# Width of the oxygen-depleted crystal rim: an inverse problem

## Problem

A model silicon crystal is grown to radius $R=$ 153 mm and later ground to 150 mm. A slice cut before grinding gives the oxygen concentrations $c_i$ at depths $x_i=R-r_i$ below the grown surface. The values are made for this exercise and rounded as data are.

| $x_i$ (mm) | $c_i$ (cm$^{-3}$) |
|---|---|
| 2.0 | 7.20 × 10¹⁷ |
| 2.5 | 7.48 × 10¹⁷ |
| 3.0 | 7.62 × 10¹⁷ |
| 3.5 | 7.75 × 10¹⁷ |
| 4.0 | 7.84 × 10¹⁷ |

- Interior: $c_0=$ 8.00 × 10¹⁷ cm$^{-3}$, standard error $\sigma_0=$ 1 × 10¹⁵ cm$^{-3}$.
- Each rim reading: standard error $\sigma=$ 2 × 10¹⁵ cm$^{-3}$, rounding included.
- All errors are independent; depths and radii are taken as errorless.
- Growth rate $v=$ 0.003 mm/s; assumed oxygen diffusivity in the melt $D=$ 5 × 10⁻⁸ m$^2$/s.

Find the thickness $d$ of the quiescent melt layer, the oxygen deficit $\delta$ at its side, and the deficit left at the ground surface.

## Model

Premises:

- Steady, axisymmetric transport; $z$ runs from the crystal ($z=0$) into the melt.
- The layer $0<z<d$, $r<R$ has no flow relative to the crystal except the growth velocity. Melt and crystal densities are equal.
- Below the layer, the melt is uniform: $C(r,d)=C_m$.
- Surface evaporation holds the side at $C(R,z)=C_m-\delta$, with $\delta$ uniform.
- Segregation coefficient $k_0=1$; no oxygen redistribution in the solid.

Solute balance at the crystal reads $D\,\partial_zC=-v(1-k_0)C$, so $\partial_zC=0$ there. The crystal records $c(r)=C(r,0)$.

Let $u=C_m-C$. For $vd/D\to0$,

$$\frac1r\partial_r(r\,\partial_ru)+\partial_z^2u=0,\qquad \partial_zu(r,0)=0,\quad u(r,d)=0,\quad u(R,z)=\delta .$$

Separation gives $\cos(\kappa_nz)\,I_0(\kappa_nr)$ with $\kappa_n=(2n+1)\pi/2d$. Projecting $\delta$ on the cosines,

$$u(r,0)=\frac{4\delta}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,\frac{I_0(\kappa_nr)}{I_0(\kappa_nR)} .$$

The slowest mode is $I_0(\pi r/2d)$. Write $\kappa=\kappa_0$ and $A=4\delta/\pi$. For $\kappa r\gg1$, $I_0(t)\simeq e^t/\sqrt{2\pi t}$, hence

$$u(r,0)\simeq A\sqrt{R/r}\;e^{-\kappa x},\qquad \boxed{\frac1\kappa=\frac{2d}{\pi}} .$$

## Inversion

Deep inside, $u\to0$, so $c_0$ estimates $C_m$. Form the deficits $\Delta_i=c_0-c_i$ and, with $n_u=$ 1 × 10¹⁷ cm$^{-3}$,

$$y_i=\ln\!\left(\frac{\Delta_i}{n_u}\sqrt{\frac{r_i}{R}}\right)=\ln\frac{A}{n_u}-\kappa x_i .$$

| $x_i$ (mm) | $\Delta_i/n_u$ | $y_i$ |
|---|---|---|
| 2.0 | 0.80 | -0.230 |
| 2.5 | 0.52 | -0.662 |
| 3.0 | 0.38 | -0.977 |
| 3.5 | 0.25 | -1.398 |
| 4.0 | 0.16 | -1.846 |

A reading error $\sigma$ makes an error $\sigma/\Delta_i$ in $y_i$. The least-squares weights are therefore $w_i=\Delta_i^2$, up to a common factor. Define

$$W=\sum w_i,\quad \bar x=\frac{\sum w_ix_i}{W},\quad \bar y=\frac{\sum w_iy_i}{W},\quad S=\sum w_i(x_i-\bar x)^2 .$$

Then

$$\kappa=-\frac1S\sum w_i(x_i-\bar x)y_i,\qquad \ln\frac{A}{n_u}=\bar y+\kappa\bar x,\qquad d=\frac{\pi}{2\kappa},\qquad \delta=\frac{\pi A}{4}.$$

Results:

- $\kappa=$ 0.783 mm$^{-1}$, so the decay length is 1.28 mm.
- $d=$ 2.01 mm.
- $\delta=$ 2.97 × 10¹⁷ cm$^{-3}$.

The weighted squared residuals, $\sum w_i(y_i-\bar y+\kappa(x_i-\bar x))^2/\sigma^2$, sum to 1.6. This is below the 3 degrees of freedom (five readings, two fitted parameters), so the scatter gives no reason to reject the line.

The five values $y_i$ lie close to a straight line that falls with depth, as expected for a single decaying mode. The line is the weighted fit $\ln(A/n_u)-\kappa x$, with $\ln(A/n_u)=$ 1.33 and $\kappa=$ 0.783 mm$^{-1}$.

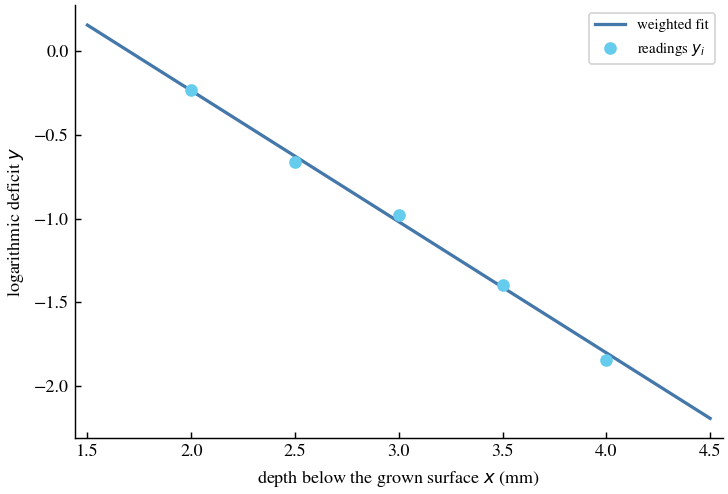

## How data errors carry through

Let $\varepsilon_i$ be the error of $c_i$ and $\varepsilon_0$ that of $c_0$. To first order,

$$\delta y_i=\frac{\varepsilon_0-\varepsilon_i}{\Delta_i}.$$

The weights are held fixed: their changes multiply residuals, which are themselves of the order of the errors. Since $w_i/\Delta_i=\Delta_i$,

$$\delta\kappa=-\frac1S\sum\Delta_i(x_i-\bar x)(\varepsilon_0-\varepsilon_i).$$

The $\varepsilon_i$ are independent, whereas $\varepsilon_0$ is common to all deficits. With $P=\sum\Delta_i$ and $Q=\sum\Delta_i(x_i-\bar x)$,

$$\sigma_\kappa^2=\frac{\sigma^2}{S}+\frac{\sigma_0^2Q^2}{S^2},\qquad \frac{\sigma_d}{d}=\frac{\sigma_\kappa}{\kappa}.$$

The rim readings contribute 0.037 mm$^{-1}$ to $\sigma_\kappa$, and the interior value contributes 0.019 mm$^{-1}$. Added in quadrature they give $\sigma_\kappa=$ 0.041 mm$^{-1}$ and $\sigma_d=$ 0.11 mm.

The fitted deficit at any depth $X$ is $\Delta(X)=A\sqrt{R/(R-X)}\,e^{-\kappa X}$. Its logarithm has the error of $\bar y-\kappa(X-\bar x)$:

$$\left(\frac{\sigma_\Delta}{\Delta}\right)^2=\sigma^2\left[\frac1W+\frac{(X-\bar x)^2}{S}\right]+\sigma_0^2\left[\frac PW+\frac{Q(X-\bar x)}{S}\right]^2 .$$

- $X=0$ gives the relative error of $A$, hence of $\delta$: $\sigma_\delta=$ 2.7 × 10¹⁶ cm$^{-3}$.
- $X=$ 3.0 mm is the ground surface. The remaining deficit is 3.65 × 10¹⁶ cm$^{-3}$, with standard error 1.5 × 10¹⁵ cm$^{-3}$. This is 4.6 % of the interior concentration.

The relative error is smaller at the ground surface than at $X=0$.

## Two systematic shifts

**Higher modes.** The series alternates. Its terms fall in size with $n$, because $tI_1(t)/I_0(t)$ increases with $t$ and therefore $I_0(\kappa_nr)/I_0(\kappa_nR)$ decreases with $\kappa_n$. The omitted tail at reading $i$ is thus no larger than its first term,

$$m_i\simeq\frac A3\sqrt{\frac R{r_i}}\;e^{-3\kappa x_i}.$$

To first order, with the fitted $A$ and $\kappa$ inserted, it shifts $\kappa$ by at most

$$\frac1S\sum\Delta_i|x_i-\bar x|m_i=\text{ }$$

0.014 mm$^{-1}$, which is below $\sigma_\kappa$.

**Growth velocity.** With $p=v/D$, the equation for $u$ gains the term $p\,\partial_zu$. The axial factor becomes

$$Z=e^{-pz/2}\left(\cos qz+\frac p{2q}\sin qz\right),\qquad \kappa^2=q^2+\frac{p^2}{4},$$

which satisfies $Z'(0)=0$. The first zero, $Z(d)=0$, requires $\tan qd=-2q/p$ with $\pi/2<qd<\pi$. Therefore

$$d=\frac{\pi/2+\arcsin(p/2\kappa)}{\sqrt{\kappa^2-p^2/4}}=\frac{\pi}{2\kappa}+\frac{p}{2\kappa^2}+O(p^2).$$

Here $vd/D=$ 0.12, evaluated with the $d$ found above. The same fitted $\kappa$ now gives $d=$ 2.06 mm. The increase, 0.051 mm, is below $\sigma_d$. It rests on the assumed $D$; the fitted deficit at the ground surface does not.

## Result

In the limit $vd/D\to0$, the data give

- $d=$ 2.01 ± 0.11 mm;
- $\delta=$ 2.97 × 10¹⁷ cm$^{-3}$, with relative standard error 9.3 %.

The quoted errors are standard errors from the readings; the two systematic shifts are stated separately.